# Carrier suppression by random strong oxygen binders

**Student:** Take an amorphous oxide whose conduction electrons come from oxygen vacancies, and mix in a cation that holds oxygen more tightly. I expect the electron density to fall by a Boltzmann factor of the mean added binding energy. What is wrong with that?

**Lecturer:** The Boltzmann factor has to be averaged over the sites, and the Fermi level moves when the vacancies become fewer. We will derive both effects from six premises, writing $k$ for Boltzmann's constant and $T$ for the temperature.

1. **Network.** There are $N_O$ oxygen sites per unit volume, each with $z$ cation neighbours. Each cation is a strong binder with probability $x$, independently of the others, and $0\le x<1$. The cations stay in place while the oxygen equilibrates.
2. **Energy.** A vacancy forms by the reaction $\mathrm{O_O}\rightarrow \mathrm{V_O^{2+}}+2e^-+\tfrac12\mathrm{O_2}$. Put the two electrons at the conduction-band edge $E_c$ and the gas at a reference pressure $p^\circ$. At a given site with $j$ binder neighbours the reaction then costs the free energy $\varepsilon+j\delta$, with $\delta>0$. The part $\varepsilon$ may vary from site to site, with a distribution independent of $j$ and of $x$.
3. **Equilibrium.** The oxide is in equilibrium with ideal oxygen gas at fixed pressure $p$ and temperature $T$. The vacancies do not interact with each other.
4. **Charge.** The network with all oxygen sites filled, binders included, is neutral. Every vacancy is doubly ionised. The sample is macroscopically uniform and neutral, with no charges besides vacancies and conduction electrons.
5. **Dilution.** The probability that any given site is vacant is much smaller than one. The electrons are nondegenerate and occupy a parabolic, spin-degenerate band of effective mass $m^*$.
6. **Host.** Neither $N_O$ nor $m^*$ depends on $x$.

## One oxygen site

**Student:** Premise 2 puts the electrons at the band edge and the gas at a reference pressure. In equilibrium the electrons come with a Fermi level and the gas has pressure $p$.

**Lecturer:** That gives two corrections. The chemical potential of an ideal gas exceeds its reference value by $kT\ln(p/p^\circ)$ per molecule, and the reaction releases half a molecule. Each electron joins a reservoir of chemical potential $E_F$, which changes the cost by $E_F-E_c$. With the reduced Fermi level $\eta=(E_F-E_c)/kT$, the formation free energy is

$$G_j=\varepsilon+j\delta+\tfrac12kT\ln\frac{p}{p^\circ}+2kT\eta . \tag{1}$$

A higher oxygen pressure or a higher Fermi level therefore makes a vacancy more costly.

Now collect the sites that share one value of $G_j$, and let a fraction $\theta$ of them be vacant. Because the vacancies do not interact, the free energy per site is the formation term plus the term from the entropy of mixing:

$$g(\theta)=\theta G_j+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Its derivative is $G_j+kT\ln[\theta/(1-\theta)]$. Its second derivative, $kT/[\theta(1-\theta)]$, is positive, so the zero of the first derivative is the minimum. Solving for that zero gives

$$\theta=\frac{w_j}{1+w_j},\qquad w_j=e^{-G_j/kT}=\left(\frac{p}{p^\circ}\right)^{-1/2}e^{-2\eta}\,e^{-\varepsilon/kT}\,b^{\,j}, \tag{2}$$

where $b=e^{-\delta/kT}$ lies between zero and one. Each binder neighbour multiplies the weight $w_j$ by $b$.

**Student:** And now you will drop the denominator. What does that cost?

**Lecturer:** Equation (2) gives $(w_j-\theta)/\theta=w_j$, so the relative error of replacing $\theta$ by $w_j$ is $w_j$ itself. Premise 5 makes this small, and we set $\theta=w_j$.

## Averaging over the network

**Lecturer:** By premise 1, a particular arrangement of $j$ binders and $z-j$ other cations has probability $x^j(1-x)^{z-j}$. There are $\binom zj$ such arrangements, so a site has $j$ binder neighbours with probability

$$P_j=\binom zj x^j(1-x)^{z-j}. \tag{3}$$

**Student:** But neighbouring oxygens share cations. Their values of $j$ are correlated, so the sites are not independent.

**Lecturer:** The vacancy count is a sum over sites, and the mean of a sum is the sum of the means whether or not its terms are correlated. At a given Fermi level, the term for one site depends on that site's own $\varepsilon$ and $j$. The vacancy density is therefore $N_V=N_O\langle w_j\rangle$, where the brackets denote the average over sites. The independence we need is that of the $z$ cations around one oxygen, and premise 1 supplies it.

**Student:** The network is amorphous, though. You cannot do that average without knowing the distribution of $\varepsilon$.

**Lecturer:** Premise 2 makes $\varepsilon$ independent of $j$, so the average of the product factorises:

$$\langle e^{-\varepsilon/kT}b^{\,j}\rangle=A\,\langle b^{\,j}\rangle,\qquad A=\langle e^{-\varepsilon/kT}\rangle .$$

The whole distribution of $\varepsilon$ enters through the number $A$, which does not depend on $x$. The other factor follows from the binomial theorem:

$$\langle b^{\,j}\rangle=\sum_{j=0}^{z}\binom zj(xb)^j(1-x)^{z-j}=f^{\,z},\qquad f=1-x+xb. \tag{4}$$

Putting these into the average of Eq. (2) gives

$$N_V=N_O\,A\left(\frac{p}{p^\circ}\right)^{-1/2}e^{-2\eta}\,f^{\,z}. \tag{5}$$

## Charge neutrality

**Student:** Then the vacancy density falls by $f^z$, and the electron density falls with it. Are we finished?

**Lecturer:** Equation (5) gives that factor at fixed $\eta$, but $\eta$ is tied to the electron density $n$. The parabolic band has the density of states $(2m^*/\hbar^2)^{3/2}\sqrt{E-E_c}/(2\pi^2)$ per unit volume. Multiply it by the Fermi function and integrate, using $u=(E-E_c)/kT$:

$$n=N_c\,\mathcal F_{1/2}(\eta),\qquad \mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt u\,du}{1+e^{u-\eta}},\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}. \tag{6}$$

Nondegeneracy means $e^\eta\ll1$, so the Fermi function becomes $e^{\eta-u}$. Since $\int_0^\infty\sqrt u\,e^{-u}du=\sqrt\pi/2$, we obtain $n=N_ce^\eta$. By premise 4, each vacancy is balanced by two electrons. Together these give

$$n=2N_V,\qquad e^{-2\eta}=\left(\frac{N_c}{n}\right)^2. \tag{7}$$

Insert both into Eq. (5) and multiply by $2n^2$:

$$n^3=2N_O\,N_c^2\,A\left(\frac{p}{p^\circ}\right)^{-1/2}f^{\,z}. \tag{8}$$

By premises 2, 3 and 6, everything in front of $f^z$ is independent of $x$, and $f=1$ at $x=0$. Divide Eq. (8) by its value at $x=0$ and take the cube root:

$$\boxed{\;\frac{n(x)}{n(0)}=\left[1-x+x\,e^{-\delta/kT}\right]^{z/3}\;} \tag{9}$$

This holds under premises 1 to 6, with both compositions at the same $p$ and $T$ and with premise 5 satisfied by both.

**Student:** I follow the algebra, but where did the other two thirds of the exponent go?

**Lecturer:** They went into the Fermi level. From $n=N_ce^\eta$ and Eq. (9), adding binders shifts it relative to the band edge by

$$\Delta(E_F-E_c)=\frac z3\,kT\ln f, \tag{10}$$

which is negative for $x>0$. By Eq. (1), every vacancy becomes cheaper by twice the magnitude of this shift. The weight of a site with given $\varepsilon$ and $j$ thus rises by $f^{-2z/3}$. Multiplying by the factor $f^z$ from the binders leaves $f^{z/3}$. In particular, a site with no binder neighbour is more likely to be vacant after the binders are added than before.

**Student:** Could I get the same suppression by raising the oxygen pressure?

**Lecturer:** Equation (8) gives $n\propto p^{-1/6}f^{z/3}$. The binder-free oxide reaches the same density at the pressure $p'$ for which $(p'/p)^{-1/6}=f^{z/3}$, that is,

$$p'/p=f^{-2z}. \tag{11}$$

**Student:** Suppose the binder has a higher formal charge than the cation it replaces, or that it moves the band edge. Equation (9) shows neither effect.

**Lecturer:** Premise 4 requires the binder's charge to be balanced by oxygen in the filled network, so the binder donates no electrons itself. If that balance changes the density of oxygen sites, relax premise 6 and keep the change in Eq. (8). The ratio (9) then gains the factor $[N_O(x)/N_O(0)]^{1/3}$. If the band edge rises by $\Delta_c$ with the other energies fixed, the two electrons add $2\Delta_c$ to every $\varepsilon$. This multiplies $A$ by $e^{-2\Delta_c/kT}$ and the ratio by $e^{-2\Delta_c/3kT}$. Premises 6 and 2 set these two factors to one.

## Why the mean energy misleads

**Student:** Grant the cube root. The mean added energy is $zx\delta$, so I would still have written

$$\left[\frac{n(x)}{n(0)}\right]_{\text{mean}}=e^{-zx\delta/3kT}. \tag{12}$$

How different is that?

**Lecturer:** Put $d=\delta/kT$ and expand the logarithm of $f$ for small $d$:

$$\ln f=-xd+\tfrac12x(1-x)d^2+O(d^3).$$

Your expression is the first term, so it agrees with Eq. (9) to first order in $d$. For any $d>0$ and $0<x<1$, the strict convexity of the exponential gives $(1-x)e^0+xe^{-d}>e^{-xd}$. Equation (12) therefore predicts too few electrons.

**Student:** Still, if I make $\delta$ large enough, the electrons must disappear.

**Lecturer:** Let $\delta$ grow without bound. Then $b\to0$, and $f$ decreases to $1-x$, so for $0<x<1$

$$\frac{n(x)}{n(0)}>(1-x)^{z/3}, \tag{13}$$

with the right side approached as $\delta/kT\to\infty$. A fraction $P_0=(1-x)^z$ of the sites has no binder neighbour, and the reaction free energy of those sites does not contain $\delta$. They set this floor.

The density ratio $n(x)/n(0)$ is plotted here against $\delta/kT$ for a binder fraction $x$ = 0.2 and an assumed $z$ = 4. Equations (9) and (12) start with the same slope, but once $\delta$ exceeds a few $kT$ the site average levels off at the floor of 0.743, while your mean-energy estimate keeps falling towards zero.

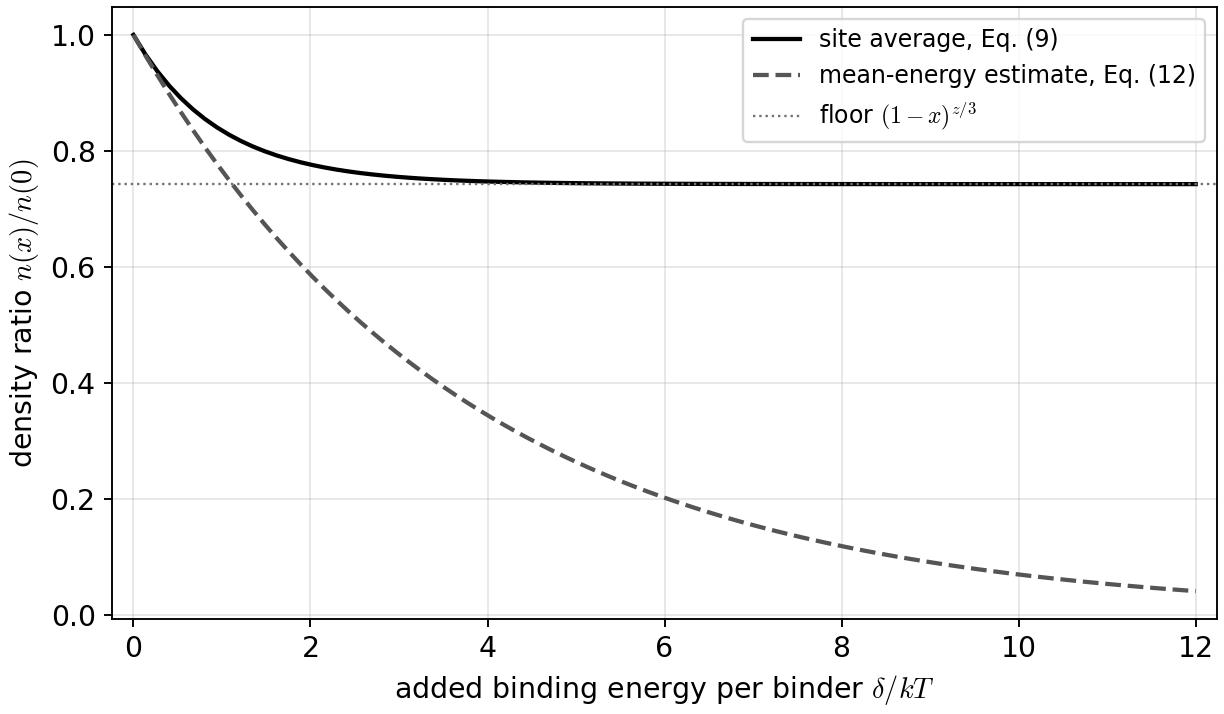

To see where the vacancies sit, weight Eq. (3) by $b^j$ and normalise with Eq. (4). The fraction of vacancies having $j$ binder neighbours is

$$Q_j=\frac{P_j\,b^{\,j}}{f^{\,z}}=\binom zj\,y^j(1-y)^{z-j},\qquad y=\frac{xb}{f}, \tag{14}$$

where we used $1-y=(1-x)/f$. This is again a binomial distribution, with $y<x$ in place of $x$. Your estimate assigned the mean surroundings of all sites to the vacancies, whereas the vacancies select the sites poor in binders.

Equation (9) can also be inverted. To reach a ratio $r$, with $b^{z/3}<r\le1$, the binder fraction must be

$$x=\frac{1-r^{3/z}}{1-b}. \tag{15}$$

However strong the binder, this fraction cannot be smaller than $1-r^{3/z}$.

## Hafnium in indium zinc oxide

**Student:** Put in numbers, then. Take indium zinc oxide equilibrated at 573 K, with hafnium making up a fraction $x$ = 0.2 of the cations.

**Lecturer:** We model hafnium as the strong binder, and indium and zinc together as the other cations. We assume $z$ = 4, $\delta$ = 0.5 eV and a single value of $\varepsilon$. We also assume $N_O$ = 5 × 10²² cm⁻³, an effective mass of 0.3 electron masses, and $n(0)$ = 10¹⁷ cm⁻³ at the chosen oxygen pressure. The results belong to this model and are not measured properties of the material.

Here $kT$ = 49.4 meV, so $\delta/kT$ = 10.1 and $b$ = 4.00 × 10⁻⁵. The formulas give:

| Quantity | Equation | Value |
|---|---|---|
| Average binder factor $f^z$ | (4) | 0.410 |
| Density ratio $n(x)/n(0)$ | (9) | 0.7427 |
| Electron density $n(x)$ | (9) | 7.43 × 10¹⁶ cm⁻³ |
| Fermi-level shift | (10) | −14.7 meV |
| Equivalent pressure ratio $p'/p$ | (11) | 5.96 |
| Mean-energy estimate of the density ratio | (12) | 0.0672 |

The mean-energy estimate is too low by a factor of 11.1. Although 59.0 percent of the oxygen sites touch at least one hafnium, Eq. (14) puts a fraction $1-Q_0$ = 4.00 × 10⁻⁵ of the vacancies on such sites.

**Student:** You have not checked premise 5.

**Lecturer:** Equation (6) gives $N_c$ = 1.09 × 10¹⁹ cm⁻³. The larger of the two electron densities is $n(0)$, and $n(0)/N_c$ = 0.00919. The largest vacancy probability belongs to the hafnium-free sites of the mixed oxide, and it is $[n(0)/2N_O]\,f^{-2z/3}$ = 1.81 × 10⁻⁶.

We can also drop both dilute approximations and solve the neutrality condition numerically, keeping the full occupations of Eqs. (2) and (6):

$$N_c\,\mathcal F_{1/2}(\eta)=2N_O\sum_{j=0}^{z}P_j\,\frac{w_j}{1+w_j}.$$

Fix the common prefactor of the $w_j$ so that $x=0$ gives the same $n(0)$. The density ratio then comes out as 0.7431, which differs from Eq. (9) by less than one part in a thousand.

**Student:** So would a binder stronger than this one help?

**Lecturer:** At this composition Eq. (9) lies above the floor (13) by a relative amount of 1.33 × 10⁻⁵, so a larger $\delta$ can remove no more than that. Further suppression at fixed $p$ and $T$ has to come from a larger binder fraction. In this model the chosen hafnium fraction lowers the electron density by 25.7 percent, and by Eq. (15) a tenfold reduction requires $x$ = 0.822.